TIME-STEP LIMIT FOR SEGREGATION TRANSFER BETWEEN TWO CELLS

Model and conventions

Phosphorus crosses a flat, immobile interface between silicon and its oxide during an anneal. The silicon is divided into cells of width h₁, the oxide into cells of width h₂, and the outer ends are closed. C₁ and C₂ are the phosphorus concentrations in the silicon cell and the oxide cell that touch the interface. The flux J counts as positive from silicon to oxide:

(1)  J = k (C₁ − m C₂)

The transfer coefficient k has the unit of a velocity. The segregation ratio m is the silicon concentration divided by the oxide concentration at zero flux. Within each material the phosphorus diffuses with a constant diffusivity, D₁ in silicon and D₂ in oxide. Both k and m are constant too. Time advances by forward Euler steps of length Δt: all fluxes are computed from the old concentrations.

The numerical model uses these inputs:

- prescribed segregation ratio: m = 10
- cell widths: h₁ = 2 nm and h₂ = 1 nm
- assumed diffusivities: D₁ = 10⁻¹⁴ cm²/s and D₂ = 10⁻¹⁷ cm²/s
- assumed transfer coefficient: k = 2 × 10⁻⁷ cm/s
- start: C₀ = 10¹⁹ cm⁻³ in every silicon cell, no phosphorus in the oxide
- anneal time: 60 s

The numbers derived below belong to this model, since they rest on the assumed parameters.

WRONG ATTEMPT: the time step found here is wrong

W1. Inside the silicon, the cell with index j is updated by

    new C_j = C_j + (D₁Δt/h₁²)(C_(j+1) − 2C_j + C_(j−1)).

W2. A wave cos(jθ) is multiplied in each step by 1 − (4D₁Δt/h₁²) sin²(θ/2). The largest reduction belongs to θ = π, the pattern that changes sign from cell to cell. Its factor stays at or above −1 if

    Δt ≤ h₁²/(2D₁).

W3. This gives 2 s for silicon. The same formula with h₂ and D₂ gives 500 s for the oxide. The smaller value is the silicon one.

W4. The interface exchanges phosphorus between two neighbouring cells, as every other cell face does. It therefore adds no limit of its own.

W5. The step is set to Δt = 2 s, and the anneal takes 30 steps.

The wrong answer is Δt = 2 s.

The symptom

At the start both materials have uniform profiles, so all diffusion fluxes vanish. The first step consists of the interface transfer alone, with J = kC₀. It gives

    C₁ = C₀ (1 − kΔt/h₁) = −1.00 × 10¹⁹ cm⁻³
    C₂ = C₀ kΔt/h₂ = 4.00 × 10¹⁹ cm⁻³.

The silicon concentration is negative after one step.

To isolate the cause, let the transfer act a second time on these two cells, with diffusion left out:

    C₁ = 8.10 × 10²⁰ cm⁻³
    C₂ = −1.60 × 10²¹ cm⁻³.

Both signs have flipped and both magnitudes have grown. The dose h₁C₁ + h₂C₂ is nevertheless 2.00 × 10¹² cm⁻² before the first step, after it and after the second. The transfer takes JΔt from one cell and gives JΔt to the other, whatever the size of Δt. A dose check therefore passes while the solution blows up. The signs of the concentrations and the size of C₁ − mC₂ reveal the fault.

The faulty line

The faulty line is W4. Its first sentence is true: the interface does exchange phosphorus between neighbours. The conclusion does not follow, because the rate of the exchange matters.

A face inside the silicon carries the flux (D₁/h₁)(C_j − C_(j+1)). Its coefficient D₁/h₁ is 5.00 × 10⁻⁸ cm/s. The interface has the coefficient k, which is 4 times as large here. In addition, the oxide concentration enters the flux multiplied by m. The bulk limit contains neither k nor m, so it cannot register either effect.

Mended derivation

Consider the two interface cells with all other fluxes omitted. Conservation gives

(2)  dC₁/dt = −J/h₁,  dC₂/dt = +J/h₂.

The flux depends on the single combination u = C₁ − mC₂, the departure from segregation equilibrium. Subtract m times the second equation from the first:

    du/dt = −J/h₁ − mJ/h₂ = −k (1/h₁ + m/h₂) u.

Hence

(3)  du/dt = −R u,  R = k (1/h₁ + m/h₂).

The factor m stands with 1/h₂ because a change of C₂ alters u by m times that change. Both terms have the same sign: phosphorus leaving the silicon lowers C₁ and raises mC₂, and each of these reduces u.

Forward Euler replaces (3) by

(4)  new u = g u,  g = 1 − RΔt.

The second independent combination, the dose h₁C₁ + h₂C₂, is multiplied by 1. The behaviour of the pair is thus settled by g:

- RΔt = 1/2: g = 1/2, and u decays without changing sign.
- RΔt = 1: g = 0, and equilibrium is reached in one step.
- RΔt = 3/2: g = −1/2, and u decays with alternating sign.
- RΔt = 2: g = −1, and u alternates without decay.
- RΔt > 2: g < −1, and u alternates and grows.

This gives the two limits for k > 0 and m > 0:

(5)  stable, meaning bounded:  Δt ≤ 2/R
(6)  free of overshoot:  Δt ≤ 1/R

Decay to equilibrium by repeated steps requires the strict inequality Δt < 2/R.

Limit (6) also protects the signs of the concentrations. Written out, the update is

    new C₁ = (1 − kΔt/h₁) C₁ + (kmΔt/h₁) C₂
    new C₂ = (kΔt/h₂) C₁ + (1 − kmΔt/h₂) C₂.

Both k/h₁ and km/h₂ are smaller than R. For Δt ≤ 1/R all four weights are therefore non-negative, and non-negative concentrations stay so.

Size of the error

For the model at hand, R = 21 s⁻¹. The oxide term m/h₂ supplies 95.2 percent of it. The limits are

    2/R = 0.0952 s for stability
    1/R = 0.0476 s for freedom from overshoot.

The wrong step exceeds the stability limit by a factor of 21 and the overshoot limit by a factor of 42. Its amplification factor is g = −41, so each transfer step reverses the departure from equilibrium and multiplies its size by 41.

The error in the concentrations follows from the solution of (2). The dose is conserved and u = C₀ exp(−Rt), so

(7)  C₁(t) = C₁* + (k/(h₁R)) C₀ exp(−Rt)
     C₂(t) = C₂* − (k/(h₂R)) C₀ exp(−Rt).

The equilibrium values come from C₁* = mC₂* together with h₁C₁* + h₂C₂* = h₁C₀:

    C₁* = C₀ h₁/(h₁ + h₂/m) = 9.52 × 10¹⁸ cm⁻³
    C₂* = C₁*/m = 9.52 × 10¹⁷ cm⁻³.

At t = 2 s, equation (7) gives C₁ = 9.52 × 10¹⁸ cm⁻³. The faulty step gives −1.00 × 10¹⁹ cm⁻³, an error of −1.95 × 10¹⁹ cm⁻³. In the oxide the faulty step delivers 42 times the equilibrium concentration. This factor equals RΔt, because C₂* = kC₀/(h₂R) while the step delivers kC₀Δt/h₂.

When the interface sets the smaller limit

The ratio of the silicon bulk limit to the interface limit is

(8)  [h₁²/(2D₁)] / (2/R) = (1/4)(kh₁/D₁)(1 + mh₁/h₂).

The interface limit is the smaller one when this ratio exceeds 1. For the given widths, diffusivity and m, that happens for k above 9.52 × 10⁻⁹ cm/s. The assumed k lies above this value by the factor 21, the same factor by which the wrong step breaks the stability limit.

Equation (8) also shows what refinement does. If h₁ and h₂ shrink by a common factor, the ratio shrinks by that factor: the bulk limit falls with the square of the width, the interface limit with its first power. The two limits meet here when the silicon cells are 0.0952 nm wide. A coarse grid is thus the one on which W4 does the most damage, measured by the ratio of the two limits.

With diffusion switched on

Limits (5) and (6) were derived with the other fluxes omitted. A solver that adds diffusion and transfer in one explicit step needs a combined limit. It follows from a weighted sum of squares,

    N = Σ h₁C² over silicon cells + m Σ h₂C² over oxide cells.

With the continuous-time equations, N falls at the rate dN/dt = −2Q, where

    Q = k(C₁ − mC₂)² + (D₁/h₁) Σ(ΔC)² in silicon + (mD₂/h₂) Σ(ΔC)² in oxide.

Here ΔC is the difference across a face inside one material. The decay rates λ of the whole grid are the eigenvalues belonging to the pair of quadratic forms Q and N. The largest rate, λmax, is the maximum of Q/N. Forward Euler multiplies each eigenpattern by 1 − λΔt, so stability requires Δt ≤ 2/λmax.

The transfer part of Q is bounded through an identity:

(9)  (1/h₁ + m/h₂)(h₁C₁² + mh₂C₂²) − (C₁ − mC₂)² = m(h₁C₁ + h₂C₂)²/(h₁h₂).

The right side is never negative, so the transfer part is at most R N. Equality holds for a pattern with C₁ = 1/h₁, C₂ = −1/h₂ and zero elsewhere. That pattern also has differences inside both materials, which add to Q. Therefore λmax > R, and a combined explicit step of length 2/R is already unstable.

The diffusion part is bounded by (ΔC)² ≤ 2C_j² + 2C_(j+1)² on each face. A cell has at most two faces inside its material, so the diffusion part is at most Λ N. Here Λ is the larger of 4D₁/h₁² and 4D₂/h₂². Together,

(10)  R < λmax ≤ R + Λ.

With Δt_b = 2/Λ for the bulk limit, a sufficient condition for the combined explicit step is

(11)  1/Δt ≥ R/2 + 1/Δt_b.

The inverse limits add. For the model, (11) allows Δt up to 0.0909 s, or 660 steps for the anneal, instead of the 30 steps of the wrong attempt.

The time-step limit is plotted against k for bulk diffusion, for interface transfer and for the combined step (11), with m = 10, h₁ = 2 nm, h₂ = 1 nm, D₁ = 10⁻¹⁴ cm²/s and D₂ = 10⁻¹⁷ cm²/s held fixed. The bulk and interface limits cross at k = 9.52 × 10⁻⁹ cm/s, where the combined limit is half of either. Away from the crossing the combined limit approaches the smaller of the two, which at the assumed k is the interface limit.

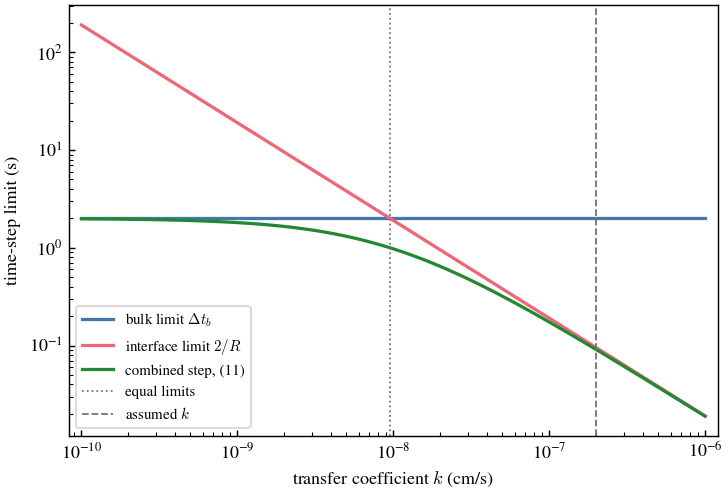

A grid of four silicon cells and four oxide cells serves as a check. Its largest rate is 21.013 s⁻¹, which lies between R = 21.000 s⁻¹ and R + Λ = 22.000 s⁻¹, as (10) demands.

Half the step allowed by (11) makes every factor 1 − λΔt non-negative, so no eigenpattern alternates in time.

Keeping the long step

The bulk step becomes usable if the transfer is separated from the diffusion and treated implicitly. First update the two interface cells with the flux evaluated at the new concentrations. Then new u = u − RΔt (new u), which gives

(12)  new u = u/(1 + RΔt),  J = k u/(1 + RΔt).

Use this J to change C₁ by −JΔt/h₁ and C₂ by +JΔt/h₂. Then carry out the explicit diffusion step inside each material, with the interface closed.

The transfer multiplies u by a factor between 0 and 1 and leaves the dose unchanged. The two patterns involved are the equilibrium pattern (C₁, C₂) = (m, 1) and the transfer pattern (1/h₁, −1/h₂). Their product in the weights of N is h₁·m/h₁ − mh₂·1/h₂ = 0, so they are orthogonal and the transfer cannot increase N. The diffusion step cannot increase N if Δt ≤ Δt_b, since its eigenfactors then lie between −1 and 1. The sequence of both is therefore stable for Δt ≤ Δt_b, for any positive k.

One transfer by (12) with Δt = 2 s turns the initial state into

    C₁ = 9.535 × 10¹⁸ cm⁻³, against 9.524 × 10¹⁸ cm⁻³ from (7)
    C₂ = 9.302 × 10¹⁷ cm⁻³, against 9.524 × 10¹⁷ cm⁻³ from (7).

The oxide value is 2.33 percent too low. The implicit transfer removes the instability and leaves this time-discretisation error.

If the separate transfer is to remain explicit, divide each diffusion step into transfer substeps of equal length. Stability requires at least RΔt_b/2 = 21 substeps, and freedom from overshoot requires at least RΔt_b = 42.

Checks for a new solver

1. Compute R from (3) with the widths of the two cells that touch the interface. Put m with the cell whose concentration it multiplies in (1).
2. For a combined explicit step, use (11). For separate explicit steps, apply (5) or (6) to the transfer and Δt_b to the diffusion.
3. Start from uniform silicon and empty oxide, and take one step. In a combined explicit step the diffusion fluxes vanish, so u must change by the factor 1 − RΔt. In the scheme with (12), read u after the transfer and before the diffusion step; its factor must be 1/(1 + RΔt).
4. Test the dose and the sign of u separately. The dose tests conservation; the sign of u tests for overshoot.